# Choosing a channel length for a mobility measurement

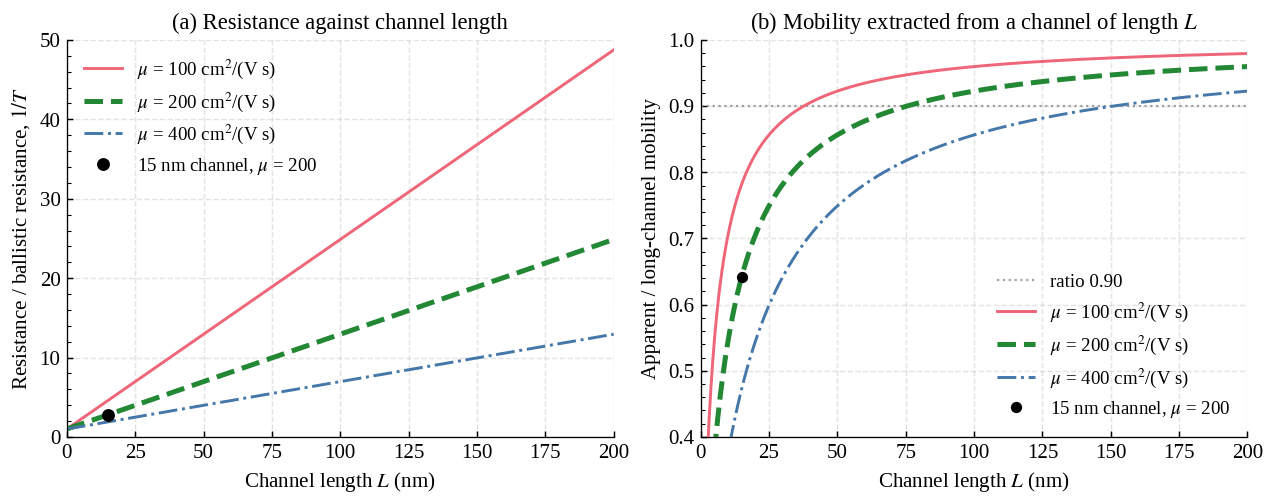

You want to extract the mobility of a silicon channel from its resistance, with an error of at most 10%. The series resistance of the contacts and of the source and drain regions has already been subtracted. How long must the channel be?

The curves come from a model at 300 K and low drain voltage, with dilute electrons in one subband and a single backscattering length $\lambda$. At fixed electron density, a channel of length $L$ has resistance

$$R=R_b\left(1+\frac{L}{\lambda}\right).$$

The ballistic part $R_b$ remains even without scattering. Only the second term measures the mobility $\mu$.

**Derivation.** A single-device extraction assigns all of $R$ to scattering, so the apparent mobility is $\mu_{\rm app}\propto L/R$. In a very long channel, $L/R$ tends to $\lambda/R_b$, which represents the true $\mu$. Dividing,

$$\frac{\mu_{\rm app}}{\mu}=\frac{L}{R}\,\frac{R_b}{\lambda}=\frac{L}{L+\lambda}.$$

Requiring at least 0.9 gives

$$L\ge 9\lambda.$$

**Test.** Panel (a) supplies $\lambda$, because each line has slope $1/\lambda$. The green dashed line climbs from 1 to about 25 over 200 nm, so $\lambda\approx200/24\approx8.3$ nm and the shortest acceptable channel is about 75 nm. In panel (b), follow the green curve to the dotted line and drop to the length axis: the crossing agrees.

Now repeat both steps for the blue dash-dotted curve. Its crossing is the length to choose if the mobility may reach 400 cm²/(V s). The better conductor needs the longer test channel, since $\lambda\propto\mu$ in this model. At high electron density $\lambda$ is larger for the same mobility, so allow extra length.

**If space is short,** make two channels of different lengths, otherwise identical. Subtracting their resistances removes the length-independent term, along with any series resistance they share:

$$R_2-R_1=\frac{R_b}{\lambda}\,(L_2-L_1).$$

What remains is the resistance added per unit length, $R_b/\lambda$, which is proportional to $1/\mu$. The straight lines in panel (a) show why this works: their slope is the same at short lengths as at long ones. Within the model, the $9\lambda$ requirement then disappears.